QUESTION

Does the electron-phonon enhancement of the electronic entropy survive a peaked density of states?

For a normal metal I use

  S = N ∫dω (ω/T) (−∂f/∂ω) [ω − Re Σ(ω,T)]

where N is the band density of states at the Fermi level for both spins, f is the Fermi function and Σ is the electron-phonon self-energy. Energies are measured from the chemical potential. From this I get three things:

 • γ(0) = (π²/3) k_B² N (1 + λ)
 • a T³ ln T term in the specific heat C if α²F(Ω) ∝ Ω²
 • an enhancement of S and C that dies out once k_BT is far above the phonon energies

All of this takes N as constant. I want to apply it to a model of V₃Si in which the Fermi level sits on a peak of the density of states. Where exactly does constant N enter, what is the first correction without it, and how big is it?

ANSWER

Short version: constant N enters twice. The place that matters first is inside Σ, where it removes a term proportional to coth(Ω/2k_BT). For a Lorentzian peak of half width W this term returns at order 1/W. It lowers γ(0), and at high temperature it leaves a negative contribution that grows with T.

Conventions and premises

Ω, ω and ε are energies, and singular integrals are principal values. Write the band density of states as N ν(ε), with ν(0) = 1 and ν even, so that particle-hole symmetry keeps the chemical potential at zero. The coupling matrix elements do not depend on the electron energies. I work to first order in α²F, and λ = 2∫dΩ α²F(Ω)/Ω. The Bose function is n(Ω).

1. Where constant N enters

Second-order perturbation theory gives the shift of the grand potential:

  F₂ = N ∫dε ν(ε) ∫dε′ ν(ε′) ∫dΩ α²F(Ω) f(ε)[1 − f(ε′)]
     × { (1+n)/(ε−ε′−Ω) + n/(ε−ε′+Ω) }

Vary this with respect to f(ε), which occurs in both electron factors. The result is δF₂/δf(ε) = N ν(ε) Re Σ(ε,T), with

  Re Σ(ω,T) = ∫dΩ α²F(Ω) ∫dε′ ν(ε′)
     × { [1−f(ε′)+n]/(ω−ε′−Ω) + [f(ε′)+n]/(ω−ε′+Ω) }

The entropy is minus the temperature derivative. Temperature acts through f and through n. The derivative of F₂ with respect to a phonon occupation is that phonon's energy shift, so the n part is the change of the phonon entropy when the shifted phonon energies are used. I count it there. The f part follows with ∂f/∂T = (ω/T)(−∂f/∂ω). The band entropy −k_B N ∫dε ν(ε) [f ln f + (1−f) ln(1−f)] is integrated by parts, which brings in the integral of ν. Together:

  S_el = N ∫dω (ω/T) (−∂f/∂ω) [∫₀^ω ν(ε)dε − ν(ω) Re Σ(ω,T)]

Setting ν = 1 gives your formula. So the assumption is used once for the states that carry the entropy, through ν(ω) and its integral, and once in the sum over intermediate states ν(ε′).

To see what the second use does, insert 1 + 2n = coth(Ω/2k_BT) and 1 − 2f = tanh(ε′/2k_BT). The curly bracket in Σ becomes

  ½ coth(Ω/2k_BT) [1/(ω−ε′−Ω) + 1/(ω−ε′+Ω)]
  + ½ tanh(ε′/2k_BT) [1/(ω−ε′−Ω) − 1/(ω−ε′+Ω)]

For ν = 1 and symmetric, infinite limits, the first line integrates to zero. All the phonon occupation numbers drop out of Re Σ, and your high-temperature statement rests on that.

2. The first correction

Take a Lorentzian peak, ν(ε) = W²/(W² + ε²), with W much larger than k_BT and the phonon energies.

The coth line needs the integral

  ∫dε′ ν(ε′)/(x−ε′) = πWx/(x² + W²) ≈ πx/W

Adding the values at x = ω−Ω and x = ω+Ω cancels Ω and leaves 2πω/W. With the factor ½ coth,

  δRe Σ(ω,T) = (πω/W) ∫dΩ α²F(Ω) coth(Ω/2k_BT)

The tanh line changes by the weight ν − 1 = −ε′²/(W² + ε′²). Its kernel is 1/(ω−ε′−Ω) − 1/(ω−ε′+Ω). Because tanh is odd, the points ε′ and −ε′ enter with opposite signs, and the difference of their kernels falls off as 8Ωω/ε′³. Multiplied by ε′²/(W² + ε′²) and integrated, this is of order ωΩ/W² times a logarithm of W. It belongs to the next order.

The outer factor ν(ω) = 1 − ω²/W² + … and the band term ∫₀^ω ν(ε)dε = ω − ω³/(3W²) + … also change first at order 1/W². The complete first correction is therefore

  δS_el = −(π²/3) N k_B² T · (π/W) ∫dΩ α²F(Ω) coth(Ω/2k_BT)

Three consequences follow.

(a) Zero-temperature limit. Here coth → 1, and

  γ(0) = (π²/3) k_B² N [1 + λ − (π/W) ∫dΩ α²F(Ω)]

The correction is linear in phonon energy over W, although ν itself departs from 1 quadratically. The reason is that virtual transitions reach intermediate states at energies of order W.

(b) Low temperature with α²F = λ(Ω/Ω_D)² up to Ω_D. The integral becomes

  λ [Ω_D/3 + 4ζ(3)(k_BT)³/Ω_D²]

up to exponentially small terms. In S_el this gives a term in T and a term in T⁴. The coefficient of T³ ln T is unchanged at order 1/W.

(c) High temperature, Ω_D ≪ k_BT ≪ W. Now coth → 2k_BT/Ω, the integral becomes λk_BT, and

  δS_el = −(π²/3) N k_B² T · πλk_BT/W

This part of S_el goes as T², so in C_el = T dS_el/dT it counts twice. The constant-N enhancement does vanish, but the correction does not.

3. What it competes with

For constant N, write the entropy as (π²/3) N k_B² T [1 + λ r(T)]. Integrating the tanh line by parts gives

  Re Σ = −∫dΩ α²F(Ω) ∫dε′ (−∂f/∂ε′) ln|(ω−ε′+Ω)/(ω−ε′−Ω)|

Put this into S. The logarithm is odd under exchange of ω and ε′, so the factor ω can be replaced by (ω−ε′)/2. What remains is the overlap of two thermal factors at separation x = ω−ε′. For the quadratic α²F, with y = x/k_BT and s = Ω_D/k_BT,

  r(T) = (3s/π²) ∫₀^∞ dy y k(y) M(y/s)
  k(y) = [y coth(y/2) − 2] / [4 sinh²(y/2)]
  M(q) = ⅓ { ln|(1+q)/(1−q)| + q + q³ ln|(1−q²)/q²| }

This gives r → 1 at low temperature and r → 3Ω_D²/[4π²(k_BT)²] at high temperature. The enhancement falls as 1/T² while the size of the correction rises as T.

4. Size in the V₃Si model

The phonon cutoff can be estimated from elastic data. The compiled values are a = 4.7243 Å (Zeng 2023), C₄₄ = 80.9 GPa and bulk modulus B = 171 GPa (both Z. W. Lu 1997, at 300 K). I treat the crystal as an isotropic Debye solid with shear modulus C₄₄ and keep these moduli at all temperatures. The A15 cell holds six vanadium and two silicon atoms, with masses 50.94 and 28.085 amu. Then:

  density ρ = 5700 kg/m³
  transverse speed √(C₄₄/ρ) = 3770 m/s
  longitudinal speed √[(B + 4C₄₄/3)/ρ] = 7000 m/s

The Debye average v_D follows from 3/v_D³ = 2/v_t³ + 1/v_l³. With 8 atoms per cell the cutoff wavevector is k_D = (8 · 6π²)^(1/3)/a, so

  Ω_D = ħ v_D k_D = 45.7 meV

The electronic inputs are assumed: a half width W = 0.5 eV, a coupling λ = 0.5, and the quadratic α²F used above. The percentages below are therefore results of this model.

Zero-temperature limit. The relative change of λ is −(π/3)(Ω_D/W), which is −9.57 %. Measured against the band value (π²/3) k_B² N, γ(0) drops by 4.78 %. Measured against the enhanced value with 1 + λ, it drops by 3.19 %.

The Lorentzian can also be integrated in full at T = 0, which shows what the higher orders do. There

  −∂Re Σ/∂ω at ω = 0 equals 2∫dΩ α²F(Ω) ∫₀^∞ dε′ ν(ε′)/(ε′+Ω)²

For one phonon energy, with p = Ω/W, its contribution to λ is multiplied by

  g(p) = 1/(1+p²) − 2p² ln p/(1+p²)² − (π/2) p(1−p²)/(1+p²)²

The expansion starts as 1 − πp/2 − 2p² ln p. Averaged over the quadratic α²F, the full reduction of λ is 7.66 %. The first-order value is thus somewhat too large, because the logarithmic term has the opposite sign.

At 300 K. Relative to the band entropy (π²/3) N k_B² T, the contributions are:

  constant-N enhancement, λ r(T):     +10.5 %
  first correction, order λ/W:       −9.14 %
  band term from ν, order 1/W²:      −1.23 %

The last line comes from the term −ω³/(3W²) in ∫₀^ω ν(ε)dε and the fourth moment of −∂f/∂ω. Its size is (7π²/15)(k_BT/W)². It contains no coupling. The terms of order λ/W² are left out of this list.

At this temperature the first correction is more than half as large as the enhancement it opposes. In the zero-temperature limit it takes away 9.57 % of the enhancement, and at 300 K the same ratio is 87.1 %.

At first order you can rescale these numbers directly. The correction is proportional to λ/W, so at fixed phonon spectrum and temperature, doubling W halves it.

At what temperature does the first correction cancel the constant-N enhancement? The plot shows the sizes of both, relative to the band entropy, against temperature for W = 0.5 eV, λ = 0.5 and Ω_D = 45.7 meV. After a slight initial rise the enhancement falls, while the correction grows, and the two curves cross a little above 300 K.

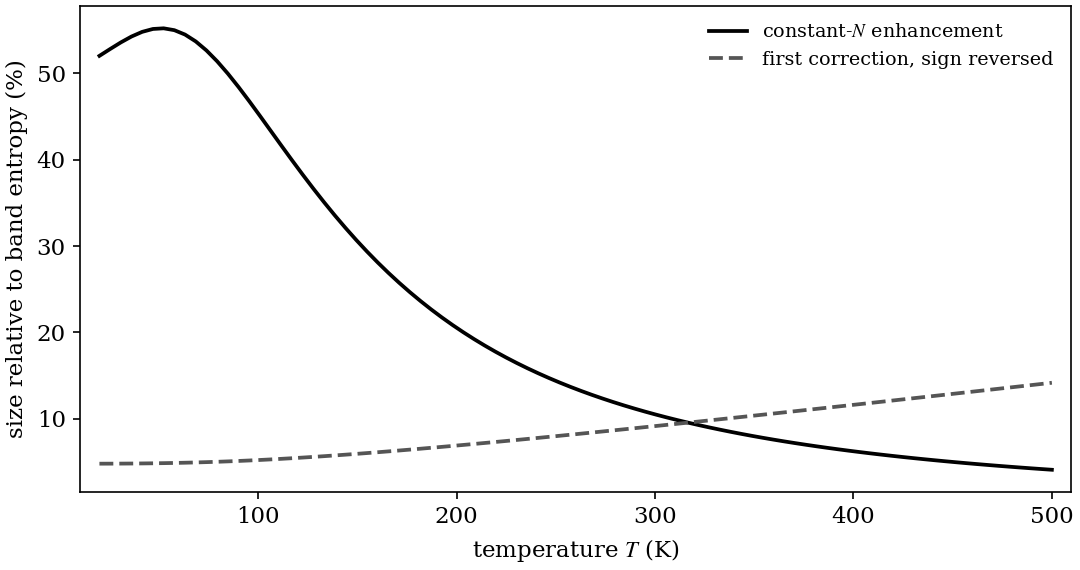

So for this model I would restore ν(ε′) inside Σ and ν(ω) in front of Σ in your formula for S, and replace the bare ω in the bracket by ∫₀^ω ν(ε)dε. If you want only the leading effect of the peak, subtract (π/W)∫dΩ α²F(Ω) coth(Ω/2k_BT) from the enhancement of S.